# Vacuum Rabi doublet of a hole charge qubit: peak positions and threshold

**Conventions.** All rates and detunings are angular frequencies, and time dependence is $e^{-i\omega t}$. The resonator has frequency $\omega_r$ and total energy decay rate $\kappa$, so its field amplitude decays at $K=\kappa/2$. The qubit has frequency $\omega_q$, and its coherence $\langle\sigma_-\rangle$ decays at $\Gamma=\gamma_1/2+\gamma_\varphi$, where $\gamma_1$ is the relaxation rate and $\gamma_\varphi$ the pure dephasing rate. The probe has frequency $\omega_p$ and detuning $\delta=\omega_p-\omega_r$. The quantities $K$, $\Gamma$ and $g$ are positive.

**Premises.** The qubit has two levels, the rotating-wave approximation holds, the baths are Markovian and at zero temperature, and the probe is weak enough for linear response. Qubit and resonator are resonant, $\omega_q=\omega_r$.

## Problem 1. Coupling of the charge qubit

A hole in a double dot has the left and right orbital states as its basis. Its Hamiltonian is $H_q=\tfrac12\varepsilon\,\tau_z+t_c\tau_x$, with level detuning $\varepsilon$ and tunnel coupling $t_c>0$. The resonator field couples to the hole position through $\hbar g_0\tau_z(a+a^\dagger)$. Find the coupling $g$ that exchanges one photon with one qubit excitation.

**Solution.** Since $H_q^2=(\varepsilon^2/4+t_c^2)\,\mathbb 1$, the eigenvalues are $\pm\hbar\omega_q/2$ with

$$\hbar\omega_q=\sqrt{\varepsilon^2+4t_c^2}.$$

The projectors on the excited and ground states are $P_\pm=\tfrac12\left(\mathbb 1\pm 2H_q/\hbar\omega_q\right)$. The squared transition element of $\tau_z$ is therefore

$$|\langle e|\tau_z|g\rangle|^2=\mathrm{Tr}(P_+\tau_zP_-\tau_z)=\left(\frac{2t_c}{\hbar\omega_q}\right)^2 .$$

The phase of the element is absorbed into the definition of $|e\rangle$. The rotating-wave approximation keeps the terms that conserve the total number of excitations, which leaves

$$H_{\rm int}=\hbar g\,(a^\dagger\sigma_-+a\,\sigma_+),\qquad g=g_0\,\frac{2t_c}{\hbar\omega_q}.$$

At $\varepsilon=0$ the coupling takes its largest value, $g=g_0$.

## Problem 2. Transmission amplitude

A coherent probe of amplitude $b$ enters through port 1, with decay rate $\kappa_1$. The transmitted field leaves through port 2, with decay rate $\kappa_2$, and has amplitude $\sqrt{\kappa_2}\langle a\rangle$. Find the steady-state transmission amplitude $t(\delta)$.

**Solution.** The commutator $[\sigma_-,\sigma_+]=-\sigma_z$ gives the coupling term $+ig\langle a\sigma_z\rangle$ in the equation for $\langle\sigma_-\rangle$. Write $\sigma_z=-1+2|e\rangle\langle e|$. The expectation value of $a|e\rangle\langle e|$ needs a coherence between states with at least one and at least two excitations. Each order in the probe adds at most one excitation to the ket or to the bra, so this term starts at third order. To first order, $\langle a\sigma_z\rangle=-\langle a\rangle$.

In the frame rotating at $\omega_p$ the steady state obeys

$$0=(i\delta-K)\langle a\rangle-ig\langle\sigma_-\rangle+\sqrt{\kappa_1}\,b,$$

$$0=(i\delta-\Gamma)\langle\sigma_-\rangle-ig\langle a\rangle .$$

The second equation gives $\langle\sigma_-\rangle=-ig\langle a\rangle/(\Gamma-i\delta)$. Inserting this into the first gives

$$t(\delta)=\frac{\sqrt{\kappa_2}\langle a\rangle}{b}=\frac{\sqrt{\kappa_1\kappa_2}}{K-i\delta+\dfrac{g^2}{\Gamma-i\delta}} .$$

## Problem 3. Transmitted power

Write $|t|^2$ as a function of $x=\delta^2$.

**Solution.** Multiply numerator and denominator of $t$ by $\Gamma-i\delta$. The new denominator is

$$(K-i\delta)(\Gamma-i\delta)+g^2=g^2+K\Gamma-\delta^2-i\delta(K+\Gamma).$$

Taking squared moduli gives

$$|t|^2=\kappa_1\kappa_2\,\frac{N(x)}{D(x)},\qquad N=x+\Gamma^2,$$

$$D=(g^2+K\Gamma-x)^2+x(K+\Gamma)^2 .$$

Expanding the square gives the form used below:

$$D=x^2+\beta x+(g^2+K\Gamma)^2,\qquad \beta=K^2+\Gamma^2-2g^2 .$$

For $x\ge0$ both terms in the first form of $D$ are non-negative. The second vanishes at $x=0$ alone, where the first equals $(g^2+K\Gamma)^2>0$. Hence $D>0$, and $|t|^2$ is smooth.

## Problem 4. Peak positions and threshold

Find all maxima of $|t|^2$ over real $\delta$, the condition for two peaks, and the peak height.

**Solution.** The sign of the slope in $x$ is that of $N'D-ND'$:

$$N'D-ND'=x^2+\beta x+(g^2+K\Gamma)^2-(x+\Gamma^2)(2x+\beta)$$

$$=-(x+\Gamma^2)^2+\Gamma^4+(g^2+K\Gamma)^2-\beta\Gamma^2 .$$

The constant terms combine as

$$\Gamma^4+(g^2+K\Gamma)^2-\Gamma^2(K^2+\Gamma^2-2g^2)=g^4+2g^2\Gamma(\Gamma+K).$$

Define

$$S=g\sqrt{g^2+2\Gamma(\Gamma+K)} .$$

Then

$$\frac{d}{dx}\frac ND=\frac{S^2-(x+\Gamma^2)^2}{D^2}.$$

There are two cases.

- If $S\le\Gamma^2$, the slope is negative for every $x>0$. The power falls with $|\delta|$, and there is one peak, at $\delta=0$.
- If $S>\Gamma^2$, the power rises up to $x=S-\Gamma^2$ and falls beyond it. There are two peaks, with a minimum at $\delta=0$ between them.

The peaks of the doublet lie at $\delta=\pm\delta_{\rm pk}$, where

$$\boxed{\;\delta_{\rm pk}^2=-\Gamma^2+g\sqrt{g^2+2\Gamma\left(\Gamma+\tfrac{\kappa}{2}\right)}\;}$$

They exist if and only if

$$\boxed{\;g^4+2g^2\Gamma\left(\Gamma+\tfrac{\kappa}{2}\right)>\Gamma^4\;}$$

This inequality is quadratic in $g^2$. Its positive root gives the equivalent form $g>g_{\rm pk}$ with

$$g_{\rm pk}^2=\Gamma\left[\sqrt{(\Gamma+K)^2+\Gamma^2}-(\Gamma+K)\right].$$

At a peak $N'D=ND'$, so $N/D=N'/D'=1/(2x+\beta)$. With $x=S-\Gamma^2$ the height is

$$|t|^2_{\rm pk}=\frac{\kappa_1\kappa_2}{2S+K^2-\Gamma^2-2g^2}.$$

Dividing by $|t(0)|^2=\kappa_1\kappa_2\Gamma^2/(g^2+K\Gamma)^2$ gives the contrast between peak and central minimum:

$$C=\frac{(g^2+K\Gamma)^2}{\Gamma^2\,(2S+K^2-\Gamma^2-2g^2)} .$$

## Problem 5. Comparison with the splitting of the poles

Find the complex poles of $t(\delta)$ and the condition for their real parts to differ. Show that this condition neither implies the two-peak condition nor follows from it.

**Solution.** The poles are the eigenvalues of

$$M=\begin{pmatrix}-iK&g\\ g&-i\Gamma\end{pmatrix},$$

because $\det(M-\delta\,\mathbb 1)=-\left[(K-i\delta)(\Gamma-i\delta)+g^2\right]$. To check this, write the determinant as $(-iK-\delta)(-i\Gamma-\delta)-g^2$ and use $-iK-\delta=-i(K-i\delta)$. The eigenvalues are

$$\delta_\pm=-\frac{i(K+\Gamma)}2\pm\sqrt{g^2-\frac{(K-\Gamma)^2}4}.$$

The real parts differ if and only if the radicand is positive, that is, if

$$g>g_{\rm pole}=\tfrac12\left|\tfrac{\kappa}{2}-\Gamma\right| .$$

Two cases settle the logical relation.

- **Split poles, one peak.** Take $K=\Gamma$ and $g=\Gamma/4$. Here $g_{\rm pole}=0$, so the poles are split. The left side of the two-peak condition is $\left(\tfrac1{256}+\tfrac14\right)\Gamma^4$, which is below $\Gamma^4$.
- **Two peaks, unsplit poles.** Take $K=3\Gamma$ and $g=\Gamma/2$. Here $g_{\rm pole}=\Gamma$, so both real parts are zero. The left side of the two-peak condition is $\left(\tfrac1{16}+2\right)\Gamma^4$, which exceeds $\Gamma^4$.

Neither condition implies the other.

## Problem 6. Linewidths near $\kappa=2\Gamma$

Set $\kappa=2\Gamma(1+\eta)$. Find both thresholds to first order in $\eta$. At $\eta=0$, decide when the peaks lie farther apart than the real parts of the poles.

**Solution.** With $K=\Gamma(1+\eta)$ and $u=2+\eta$, the peak threshold is

$$\frac{g_{\rm pk}^2}{\Gamma^2}=F(u)=\sqrt{u^2+1}-u .$$

Its derivative is $F'=u/\sqrt{u^2+1}-1=-F/\sqrt{u^2+1}$. The logarithmic derivative of $\sqrt F$ at $u=2$ is then $-1/(2\sqrt5)$, and

$$g_{\rm pk}=\Gamma\sqrt{\sqrt5-2}\,\left[1-\frac{\eta}{2\sqrt5}+O(\eta^2)\right],\qquad g_{\rm pole}=\frac{\Gamma|\eta|}{2}.$$

The numerical prefactor is $\sqrt{\sqrt5-2}=$ 0.4859. As $\eta\to0$ the pole threshold vanishes, while the peak threshold stays at this fraction of $\Gamma$.

At $\eta=0$ the real parts of the poles are $\pm g$. Above the peak threshold, the condition $\delta_{\rm pk}^2>g^2$ reads

$$g\sqrt{g^2+4\Gamma^2}>g^2+\Gamma^2 .$$

Both sides are positive. Squaring gives $2g^2\Gamma^2>\Gamma^4$, that is, $g>\Gamma/\sqrt2$. Above this coupling the peaks lie outside the real parts of the poles. Between $g_{\rm pk}$ and $\Gamma/\sqrt2$ they lie inside. At $g=\Gamma/\sqrt2$ the two separations coincide.

## Problem 7. A germanium hole charge qubit

Consider a model of a hole charge qubit in a germanium double dot. The assumed parameters are:

| Assumed parameter | Value |
|---|---|
| resonator frequency $f_r=\omega_r/2\pi$ | 5 GHz |
| resonator linewidth $\kappa/2\pi$ | 30 MHz |
| qubit decoherence rate $\Gamma/2\pi$ | 14 MHz |
| coupling at zero level detuning $g_0/2\pi$ | 20 MHz |

The model keeps $\kappa$, $\Gamma$ and $g_0$ fixed while the gates change $t_c$ and $\varepsilon$ along the resonance line $\sqrt{\varepsilon^2+4t_c^2}=hf_r$.

(a) Find both coupling thresholds.
(b) Find the peaks at $\varepsilon=0$.
(c) Find the smallest tunnel coupling that gives two peaks.
(d) Describe the transmission at $2t_c/h=$ 1 GHz.

**Solution.** Every formula used here is homogeneous in the rates, so all rates may be divided by $2\pi$.

**(a)** The linewidth ratio is $\kappa/2\Gamma=$ 1.07, so $\eta=$ 0.0714. The thresholds are

$$\frac{g_{\rm pole}}{2\pi}=\frac12\left|\frac{\kappa}{2}-\Gamma\right|\frac1{2\pi}=\text{0.500 MHz},\qquad \frac{g_{\rm pk}}{2\pi}=\text{6.70 MHz}.$$

The first-order formula of Problem 6 gives 6.69 MHz for the peak threshold, which agrees with the full expression to within one part in a thousand.

**(b)** At $\varepsilon=0$ resonance requires $2t_c=hf_r$, and $g=g_0$. This exceeds $g_{\rm pk}$, so there are two peaks, at

$$\frac{\delta_{\rm pk}}{2\pi}=\pm\text{22.4 MHz}.$$

Their separation is 44.7 MHz. The real parts of the poles are 40.0 MHz apart, which is less. Reading half the peak separation as $g/2\pi$ would therefore overestimate the coupling in this model. The contrast between peak and central minimum is $C=$ 3.05.

**(c)** On the resonance line Problem 1 gives $g=g_0\,(2t_c/hf_r)$. Two peaks require $g>g_{\rm pk}$, hence

$$\frac{2t_c}{h}>f_r\,\frac{g_{\rm pk}}{g_0}=\text{1.67 GHz}.$$

At this boundary the resonance condition sets the level detuning to $|\varepsilon|/h=$ 4.71 GHz.

**(d)** The coupling is $g/2\pi=$ 4 MHz, which lies between the two thresholds. The real parts of the poles are split by 7.94 MHz, but the transmission has a single maximum, at $\delta=0$.

The same behaviour holds over the whole interval

$$\text{0.125 GHz}<\frac{2t_c}{h}\le\text{1.67 GHz}.$$

In this interval the poles are split and no doublet is visible. Raising $2t_c/h$ above the upper limit, with $\varepsilon$ readjusted to keep resonance, turns the central maximum into a minimum between two peaks.

The transmitted power $|t|^2$, divided by its value $4\kappa_1\kappa_2/\kappa^2$ for an empty resonator at $\delta=0$, is plotted against the probe detuning for three tunnel couplings on the resonance line, with $f_r=$ 5 GHz, $\kappa/2\pi=$ 30 MHz, $\Gamma/2\pi=$ 14 MHz and $g_0/2\pi=$ 20 MHz held fixed. At $2t_c/h=$ 1 GHz there is a single central maximum although the poles are split, and at the threshold of 1.67 GHz the top is flat. At $2t_c/h=$ 5 GHz, where $\varepsilon=0$, two peaks stand on either side of a central minimum.

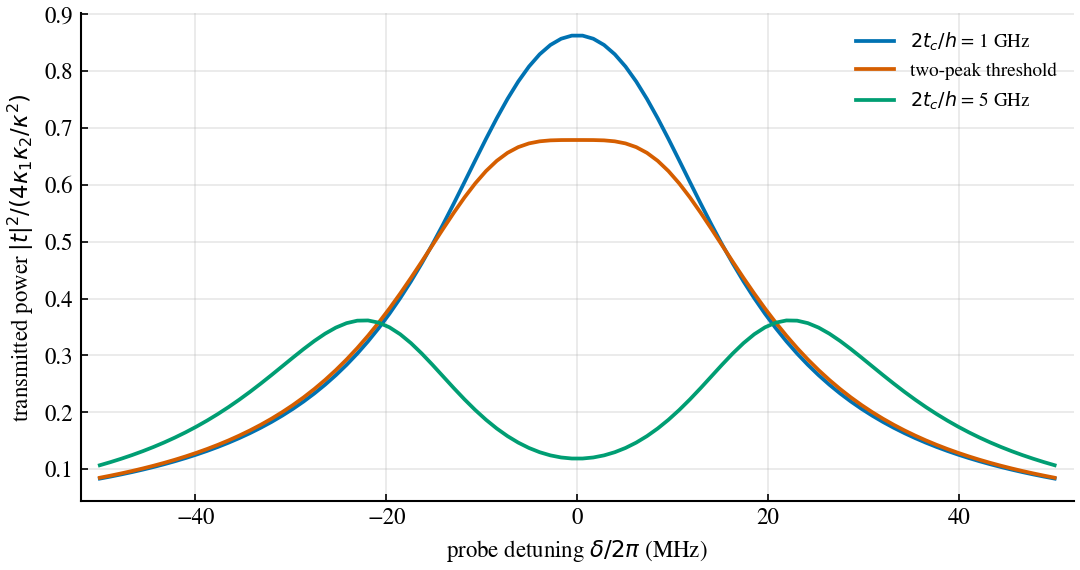

